\section*{The Dyall Hamiltonian and its eigenfunctions}

\subsection*{Conventions}

Consider $N$ electrons in the field of fixed nuclei, described in a finite set of real orthonormal spatial orbitals $\phi_p$. The orbitals are divided into $n_c$ core orbitals $i,j$, a set of $n_a$ active orbitals $t,v,x,y$, and virtual orbitals $r,s$. The indices $p,q,m,n$ run over all three sets. With $a^\dagger_{p\sigma}$ creating an electron of spin $\sigma$ in $\phi_p$, define
\begin{equation}
\begin{aligned}
E_{pq}&=\sum_\sigma a^\dagger_{p\sigma}a_{q\sigma},\\
e_{pqmn}&=\sum_{\sigma\tau}a^\dagger_{p\sigma}a^\dagger_{m\tau}a_{n\tau}a_{q\sigma}
=E_{pq}E_{mn}-\delta_{qm}E_{pn}.
\end{aligned}
\end{equation}
The spin-free Hamiltonian, without the constant nuclear repulsion, is
\begin{equation}\label{eq:H}
H=\sum_{pq}h_{pq}E_{pq}+\frac12\sum_{pqmn}(pq|mn)\,e_{pqmn}.
\end{equation}
Here $h_{pq}$ contains the kinetic energy and the nuclear attraction, and $(pq|mn)$ is the Coulomb repulsion between the distributions $\phi_p\phi_q$ and $\phi_m\phi_n$. The Coulomb and exchange integrals are $J_{pq}=(pp|qq)$ and $K_{pq}=(pq|qp)$.

The complete active space (CAS) is spanned by all determinants with a doubly occupied core, empty virtual orbitals and $N_a=N-2n_c$ active electrons. Its projector is $P$, and $Q=1-P$. Configuration interaction in this space (CASCI) means diagonalising $PHP$. The reference $|0\rangle$ is a normalised CASCI state:
\begin{equation}\label{eq:ref}
P|0\rangle=|0\rangle,\qquad PHP|0\rangle=E_{\mathrm{CAS}}|0\rangle .
\end{equation}

\subsection*{Problem 1. The Hamiltonian inside the CAS}

Reduce $PHP$ to a constant plus an operator with active indices alone.

\paragraph{Solution.}
A virtual annihilator gives zero on a CAS ket, and a virtual creator gives zero on a CAS bra, so terms with a virtual index drop out. The core is full in both bra and ket, so the core spin orbitals that a term fills must be those that it empties. The one-electron part therefore reduces to $2\sum_i h_{ii}+\sum_{tv}h_{tv}E_{tv}$. The two-electron terms contain zero, one or two core annihilators. Those with none keep their form, with four active indices.

\begin{quote}
\textbf{Predict.} A term with one core annihilator also has one core creator. In how many places can this pair stand in $e_{pqmn}$, and with which signs?
\end{quote}

There are four places. For $p=q=i$ or $m=n=i$, the pair forms a core occupation number without a change of sign, and its spin sum gives 2. With the prefactor $\frac12$, these two placements contribute $2(tv|ii)E_{tv}$. For $p=n=i$ or $m=q=i$, refilling the same spin orbital forces $\sigma=\tau$, and bringing the two core operators together costs a minus sign. These two placements contribute $-(ti|iv)E_{tv}$.

With two core annihilators, the creators refill the spin orbitals either in direct order, for four spin combinations, or in exchanged order, for the two combinations of equal spin and with a minus sign. Each ordered pair $i,j$ thus contributes $2J_{ij}-K_{ij}$. Collecting the terms gives
\begin{equation}\label{eq:PHP}
PHP=(E_c+H_{\mathrm{act}})P,
\end{equation}
where
\begin{equation}\label{eq:parts}
\begin{aligned}
E_c&=2\sum_i h_{ii}+\sum_{ij}(2J_{ij}-K_{ij}),\\
H_{\mathrm{act}}&=\sum_{tv}h^{\mathrm{eff}}_{tv}E_{tv}+\frac12\sum_{tvxy}(tv|xy)\,e_{tvxy},\\
h^{\mathrm{eff}}_{tv}&=h_{tv}+\sum_i\bigl[2(tv|ii)-(ti|iv)\bigr].
\end{aligned}
\end{equation}
No projector is needed to the left of $H_{\mathrm{act}}$, because it maps the CAS into itself. In terms of the Coulomb and exchange operators of the core orbitals, the last line reads $h^{\mathrm{eff}}=h+\sum_i(2\hat J_i-\hat K_i)$.

\subsection*{Problem 2. Orbital energies and the constant}

With $\gamma_{tv}=\langle0|E_{tv}|0\rangle$, define the Fock matrix
\begin{equation}
F_{pq}=h_{pq}+\sum_i\bigl[2(pq|ii)-(pi|iq)\bigr]
+\sum_{tv}\gamma_{tv}\bigl[(pq|tv)-\tfrac12(pt|vq)\bigr].
\end{equation}
Rotate the core orbitals among themselves, and the virtual orbitals among themselves, so that these two blocks of $F$ are diagonal, and set $\varepsilon_i=F_{ii}$ and $\varepsilon_r=F_{rr}$. The rotations leave $P$ unchanged, and also $E_c$ and $h^{\mathrm{eff}}$, whose core sums are traces. The Dyall Hamiltonian is
\begin{equation}\label{eq:HD}
H_D=\sum_i\varepsilon_iE_{ii}+\sum_r\varepsilon_rE_{rr}+H_{\mathrm{act}}+C.
\end{equation}
Find the constant $C$ for which $H_D$ and $H$ have the same matrix inside the CAS.

\paragraph{Solution.}
The operator $E_{pp}$ counts the electrons in orbital $p$, so $E_{ii}P=2P$ and $E_{rr}P=0$.

\begin{quote}
\textbf{Predict.} Is $C=E_c$ the right choice, or has part of the core energy been supplied already?
\end{quote}

The first sum in Eq.~\eqref{eq:HD} already supplies $2\sum_i\varepsilon_i$:
\begin{equation}
H_DP=\Bigl(2\sum_i\varepsilon_i+C+H_{\mathrm{act}}\Bigr)P.
\end{equation}
Comparison with Eq.~\eqref{eq:PHP} requires $2\sum_i\varepsilon_i+C=E_c$, that is,
\begin{equation}\label{eq:C}
C=2\sum_i h_{ii}+\sum_{ij}(2J_{ij}-K_{ij})-2\sum_i\varepsilon_i .
\end{equation}
With this constant,
\begin{equation}\label{eq:key}
H_DP=PHP,\qquad PH_DP=PHP,\qquad QH_DP=0.
\end{equation}
The second and third relations follow from the first on multiplying by $P$ and by $Q$ from the left. The derivation used neither the values of the orbital energies nor any optimisation of the orbitals.

\subsection*{Problem 3. Zeroth and first order}

Partition the Hamiltonian as $H=H_D+V$. Show that $|0\rangle$ is an eigenfunction of $H_D$, and find the first-order energy of Rayleigh--Schr\"odinger perturbation theory.

\paragraph{Solution.}
Apply Eq.~\eqref{eq:key} to $|0\rangle$ and use Eq.~\eqref{eq:ref}:
\begin{equation}\label{eq:zero}
H_D|0\rangle=PHP|0\rangle=E_{\mathrm{CAS}}|0\rangle .
\end{equation}
The zeroth-order energy is $E^{(0)}=E_{\mathrm{CAS}}$. The same argument makes every other CASCI state an eigenfunction of $H_D$ with its own CASCI energy.

\begin{quote}
\textbf{Predict.} The two operators agree inside the CAS. Does it follow that $V|0\rangle=0$?
\end{quote}

It does not, because $H$ can move electrons out of the core and into the virtual orbitals, whereas $H_D$ cannot. Inserting $1=P+Q$ gives $H|0\rangle=E_{\mathrm{CAS}}|0\rangle+QH|0\rangle$. Subtracting Eq.~\eqref{eq:zero} leaves
\begin{equation}\label{eq:first}
V|0\rangle=QH|0\rangle,\qquad E^{(1)}=\langle0|V|0\rangle=0,
\end{equation}
since $\langle0|Q=0$. The perturbation carries the reference entirely out of the CAS. If $C$ were omitted from $H_D$, it would reappear in $V$, giving $E^{(0)}=E_{\mathrm{CAS}}-C$ and $E^{(1)}=C$ with the same sum.

\subsection*{Problem 4. All the eigenfunctions}

Find a complete set of $N$-electron eigenfunctions of $H_D$ and their eigenvalues.

\paragraph{Solution.}
Each term of $H_{\mathrm{act}}$ contains an even number of active fermion operators, so it commutes with every core or virtual creator and annihilator. Hence $H_D$ conserves the occupation of each core and each virtual spin orbital. Choose a pattern $X$ of these occupations, with $n_h$ holes in the core and $n_p$ electrons, called particles, in the virtual orbitals. Let $O^\dagger_X$ be the product, in a fixed order, of the creators of all core and virtual spin orbitals occupied in $X$.

\begin{quote}
\textbf{Predict.} How many electrons are left for the active orbitals, and which eigenvalue problem must they solve?
\end{quote}

If $M$ electrons are active, then $(2n_c-n_h)+n_p+M=N$, so
\begin{equation}
M=N_a+k,\qquad k=n_h-n_p,\qquad 0\le M\le 2n_a .
\end{equation}
For each $M$, diagonalise the Hermitian operator $H_{\mathrm{act}}$ among the determinants of $M$ active electrons. Write its orthonormal eigenstates as $A^\dagger_{M\mu}|\mathrm{vac}\rangle$, where $A^\dagger_{M\mu}$ is a linear combination of products of $M$ active creators and $|\mathrm{vac}\rangle$ has no electrons:
\begin{equation}
H_{\mathrm{act}}A^\dagger_{M\mu}|\mathrm{vac}\rangle
=\mathcal E_{M\mu}A^\dagger_{M\mu}|\mathrm{vac}\rangle .
\end{equation}
This is a CASCI problem for $M$ electrons. Its integrals do not depend on $X$: the operator $h^{\mathrm{eff}}$ remains that of the full core even when $X$ contains holes. Now form the products
\begin{equation}\label{eq:states}
|X;k\mu\rangle=O^\dagger_X\,A^\dagger_{N_a+k,\mu}|\mathrm{vac}\rangle .
\end{equation}
The operator $H_{\mathrm{act}}$ passes through $O^\dagger_X$ and gives $\mathcal E_{N_a+k,\mu}$. The number operators give $2\sum_i\varepsilon_i$, less one orbital energy for each hole, plus one for each particle. Adding $C$ from Eq.~\eqref{eq:C} cancels $2\sum_i\varepsilon_i$, so each product is an eigenfunction of $H_D$ with eigenvalue
\begin{equation}\label{eq:levels}
E^{(0)}_{Xk\mu}=E_c+\mathcal E_{N_a+k,\mu}
+\sum_{r\in\mathrm{particles}}\varepsilon_r-\sum_{i\in\mathrm{holes}}\varepsilon_i .
\end{equation}
An orbital that carries two holes or two particles counts twice.

Every $N$-electron determinant is, up to a sign, some $O^\dagger_X$ acting on an active determinant, and that active determinant can be expanded in the eigenstates of $H_{\mathrm{act}}$. The products \eqref{eq:states} are therefore complete, and they are orthonormal because different patterns are orthogonal. The reference is one of the products with no holes and no particles. Calling its active energy $\mathcal E_{\mathrm{ref}}$, we have $E_{\mathrm{CAS}}=E_c+\mathcal E_{\mathrm{ref}}$.

\subsection*{Problem 5. The second-order energy}

Assume that $E_{\mathrm{CAS}}$ is a nondegenerate eigenvalue of $H_D$ among the $N$-electron states. Express the second-order energy through the eigenfunctions \eqref{eq:states}, and find which values of $k$ are needed.

\paragraph{Solution.}
With $E^{(1)}=0$ and $\langle0|\Psi^{(1)}\rangle=0$, the first-order equation is
\begin{equation}
(H_D-E_{\mathrm{CAS}})|\Psi^{(1)}\rangle=-V|0\rangle=-QH|0\rangle .
\end{equation}
The operator on the left is diagonal in the basis \eqref{eq:states}, with elements
\begin{equation}\label{eq:gap}
\Delta_{Xk\mu}=\mathcal E_{N_a+k,\mu}-\mathcal E_{\mathrm{ref}}
+\sum_{r\in\mathrm{particles}}\varepsilon_r-\sum_{i\in\mathrm{holes}}\varepsilon_i ,
\end{equation}
from which $E_c$ has cancelled. A state outside the CAS thus has the coefficient $-\langle X;k\mu|H|0\rangle/\Delta_{Xk\mu}$ in $\Psi^{(1)}$, and the other CAS states have coefficient zero. Inserting this into $E^{(2)}=\langle0|V|\Psi^{(1)}\rangle$ gives
\begin{equation}\label{eq:second}
E^{(2)}=-\sum_{X:\,n_h+n_p>0}\ \sum_\mu
\frac{|\langle X;k\mu|H|0\rangle|^2}{\Delta_{Xk\mu}} .
\end{equation}

\begin{quote}
\textbf{Predict.} How many pairs $(n_h,n_p)$ can contribute to this sum?
\end{quote}

A term of Eq.~\eqref{eq:H} has at most two annihilators and two creators, so it makes at most two holes and two particles. Each of $n_h$ and $n_p$ is 0, 1 or 2, and the pair $(0,0)$ is excluded. Eight classes remain, and they require the active states with $k=-2,-1,0,1,2$, as far as $0\le N_a+k\le2n_a$ allows.

\subsection*{Problem 6. The active states of Na$_2$}

Place 20 of the 22 electrons of Na$_2$ in ten core orbitals formed from the $1s$, $2s$ and $2p$ shells of the two atoms. The remaining two are active in the orbitals $g=\sigma_g$ and $u=\sigma_u$ formed from the $3s$ orbitals, which are even and odd under inversion. Find the spectrum of $H_{\mathrm{act}}$ for $M=0$ to $4$.

\paragraph{Solution.}
The field of the closed core is even under inversion, so active integrals with an odd number of $u$ indices vanish. Write $h_g=h^{\mathrm{eff}}_{gg}$, $h_u=h^{\mathrm{eff}}_{uu}$ and $K=K_{gu}$. Equation~\eqref{eq:parts} becomes
\begin{equation}\label{eq:act}
\begin{aligned}
H_{\mathrm{act}}={}&h_gE_{gg}+h_uE_{uu}+J_{gu}E_{gg}E_{uu}\\
&+\tfrac12J_{gg}E_{gg}(E_{gg}-1)+\tfrac12J_{uu}E_{uu}(E_{uu}-1)\\
&+\tfrac12K\bigl[(E_{gu}+E_{ug})^2-E_{gg}-E_{uu}\bigr].
\end{aligned}
\end{equation}
By the Slater--Condon rules, the diagonal element of a determinant contains $h_g$ or $h_u$ for each electron, a Coulomb integral for each pair, and $-K$ for each pair of equal spin.

\begin{quote}
\textbf{Predict.} Four spin orbitals give 16 determinants. For which $M$ can two of them share both parity and spin projection, and so mix?
\end{quote}

This happens for $M=2$. For every other $M$, each determinant is fixed by its parity and spin projection and is already an eigenstate:
\begin{equation}\label{eq:ions}
\begin{aligned}
M=0:&\quad \mathcal E=0,\\
M=1:&\quad \mathcal E(g)=h_g,\qquad \mathcal E(u)=h_u,\\
M=3:&\quad \mathcal E(g^2u)=2h_g+h_u+J_{gg}+2J_{gu}-K,\\
&\quad \mathcal E(gu^2)=h_g+2h_u+J_{uu}+2J_{gu}-K,\\
M=4:&\quad \mathcal E(g^2u^2)=2h_g+2h_u+J_{gg}+J_{uu}+4J_{gu}-2K.
\end{aligned}
\end{equation}
The levels with odd $M$ are spin doublets.

For $M=2$, the odd determinant with both spins up gives the triplet energy. The two odd determinants with opposite spins each have the diagonal element $h_g+h_u+J_{gu}$. They span one triplet component and a singlet, so the trace of their block fixes the singlet energy:
\begin{equation}\label{eq:odd}
\mathcal E({}^3\Sigma_u^+)=h_g+h_u+J_{gu}-K,\qquad
\mathcal E({}^1\Sigma_u^+)=h_g+h_u+J_{gu}+K.
\end{equation}
For the even states, let $|p^2\rangle=a^\dagger_{p\alpha}a^\dagger_{p\beta}|\mathrm{core}\rangle$, where $|\mathrm{core}\rangle$ is the closed core. Since $E_{ug}^2|g^2\rangle=2|u^2\rangle$, the matrix of $H_{\mathrm{act}}$ in the basis $|g^2\rangle,|u^2\rangle$ is
\begin{equation}
\begin{pmatrix}D_g&K\\K&D_u\end{pmatrix},\qquad
D_g=2h_g+J_{gg},\quad D_u=2h_u+J_{uu}.
\end{equation}
With $d=(D_u-D_g)/2$, its two ${}^1\Sigma_g^+$ levels are
\begin{equation}\label{eq:even}
\mathcal E_\pm=\tfrac12(D_g+D_u)\pm\sqrt{d^2+K^2}.
\end{equation}
Take the lower one as the reference. For $d>0$ and $K>0$ it is
\begin{equation}\label{eq:ground}
|0\rangle=c_g|g^2\rangle+c_u|u^2\rangle,\qquad
c_g=\cos\theta,\quad c_u=-\sin\theta,\quad \tan2\theta=\frac Kd,
\end{equation}
with $0<\theta<\pi/4$. The five sectors contain $1+4+6+4+1=16$ states, as required.

\subsection*{Problem 7. The Dyall spectrum of a Na$_2$ model}

At a fixed bond length, assume the model parameters $h_g=-11$~eV, $h_u=-8.5$~eV, $J_{gg}=6$~eV, $J_{uu}=5.5$~eV, $J_{gu}=5.2$~eV and $K=1.2$~eV. Assume also $\varepsilon_i=-40$~eV for the highest core orbital and $\varepsilon_r=2$~eV for the lowest virtual orbital. All numbers below belong to this model. Find the reference and the smallest $\Delta$ in each of the eight classes.

\paragraph{Solution.}
Equations~\eqref{eq:even} and \eqref{eq:ground} give $d=2.25$~eV, $c_g=0.970$ and $c_u=-0.243$, with
\begin{equation}
H_D|0\rangle=(E_c+\mathcal E_-)|0\rangle,\qquad
\mathcal E_-=-16.3\ \mathrm{eV},\qquad E^{(1)}=0.
\end{equation}
The other two-electron levels are $-15.5$~eV for the triplet, $-13.1$~eV for the odd singlet and $\mathcal E_+=-11.2$~eV. Equation~\eqref{eq:ions} gives $-15.3$~eV for $g^2u$, $-13.3$~eV for $gu^2$ and $-9.1$~eV for $g^2u^2$.

\begin{quote}
\textbf{Predict.} In which classes is the smallest $\Delta$ a plain difference of orbital energies?
\end{quote}

It is so for $k=0$, where the active factor can remain that of the reference. In each class, put the holes in $i$ and the particles in $r$, and take the lowest active state with $2+k$ electrons. Equation~\eqref{eq:gap} becomes $\Delta=\mathcal E-\mathcal E_-+n_p\varepsilon_r-n_h\varepsilon_i$:

\begin{center}
\begin{tabular}{ccclr}
\hline
$n_h$ & $n_p$ & $k$ & active state & $\Delta$ (eV)\\
\hline
0 & 1 & $-1$ & $g$ & 7.3\\
0 & 2 & $-2$ & empty & 20.3\\
1 & 0 & $+1$ & $g^2u$ & 41.0\\
1 & 1 & $0$ & as in the reference & 42.0\\
1 & 2 & $-1$ & $g$ & 49.3\\
2 & 0 & $+2$ & $g^2u^2$ & 87.2\\
2 & 1 & $+1$ & $g^2u$ & 83.0\\
2 & 2 & $0$ & as in the reference & 84.0\\
\hline
\end{tabular}
\end{center}

In this model $\mathcal E_-$ lies below all other active levels, the core orbital energies are negative and the virtual ones are positive. Every eigenstate other than $|0\rangle$ therefore has $\Delta>0$. The premise of Problem~5 is met, and each term of Eq.~\eqref{eq:second} is negative or zero.

\subsection*{Problem 8. One second-order term for the Na$_2$ model}

Assume in addition $K_{gr}=0.8$~eV and $K_{ur}=0.5$~eV. Find the contribution to $E^{(2)}$ of the state $|r^2\rangle$, in which both valence electrons occupy the lowest virtual orbital.

\paragraph{Solution.}
This state has $n_h=0$, $n_p=2$ and $k=-2$. Its active factor is empty, so Eq.~\eqref{eq:levels} gives the eigenvalue $E_c+2\varepsilon_r$, and $\Delta=2\varepsilon_r-\mathcal E_-$.

\begin{quote}
\textbf{Predict.} Do the two configurations of $|0\rangle$ reinforce or oppose each other in the coupling to $|r^2\rangle$?
\end{quote}

The term of $H$ that turns $|g^2\rangle$ into $|r^2\rangle$ is $\frac12(rg|rg)E_{rg}^2$. For real orbitals $(rg|rg)=K_{gr}$, and $E_{rg}^2|g^2\rangle=2|r^2\rangle$, so the matrix element is $K_{gr}$. The same steps give $K_{ur}$ for $|u^2\rangle$. Hence
\begin{equation}
\langle r^2|H|0\rangle=c_gK_{gr}+c_uK_{ur}=0.655\ \mathrm{eV}.
\end{equation}
The two parts oppose each other, because both exchange integrals are positive while $c_g$ and $c_u$ have opposite signs. The contribution of this eigenfunction of $H_D$ to the second-order energy of the model is
\begin{equation}
E^{(2)}_{r^2}=-\frac{(c_gK_{gr}+c_uK_{ur})^2}{2\varepsilon_r-\mathcal E_-}
=-21.1\ \mathrm{meV}.
\end{equation}

How much does the mixing of $|u^2\rangle$ into the reference weaken this contribution? The plot shows $E^{(2)}_{r^2}$ against the exchange integral $K$ that causes the mixing, with all other parameters fixed: its magnitude falls from 32 meV for the pure $|g^2\rangle$ reference at $K=0$ to 21.1 meV at the model value $K=1.2$ eV. The curve for $K_{ur}=0$, which keeps only the effects of the smaller $c_g$ and the larger $\Delta$, still has a magnitude of 29.7 meV there, so most of the weakening comes from the opposing signs of the two couplings.

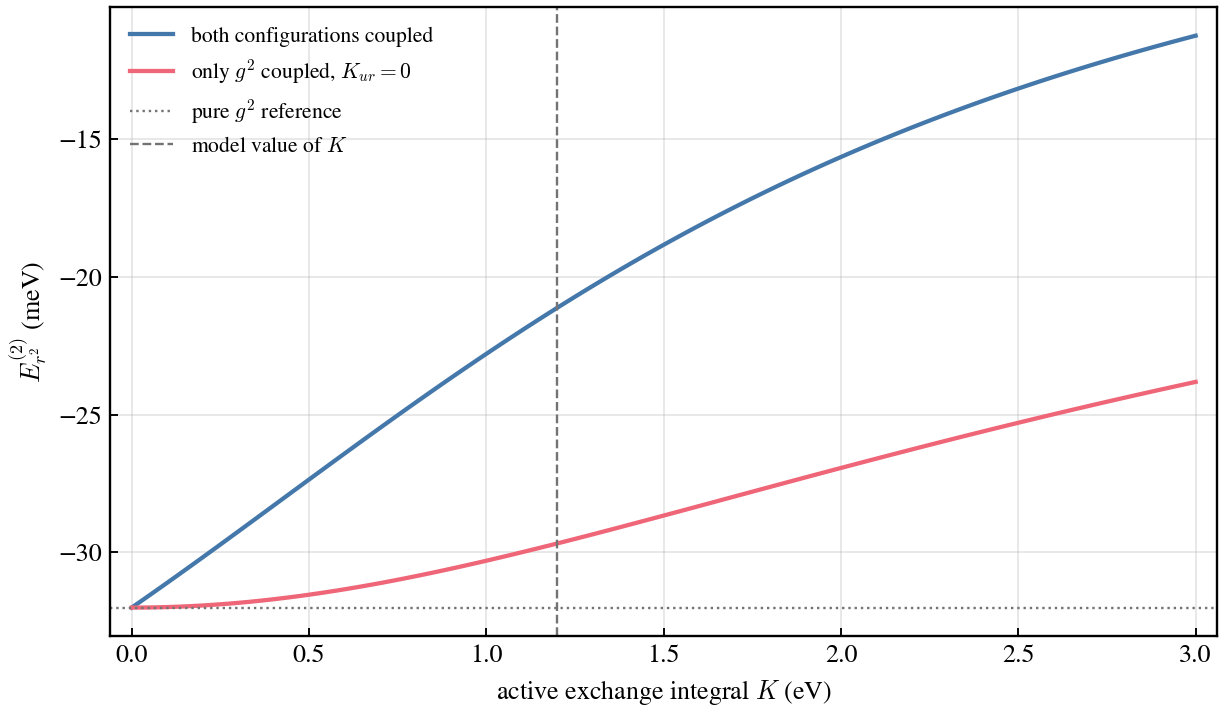

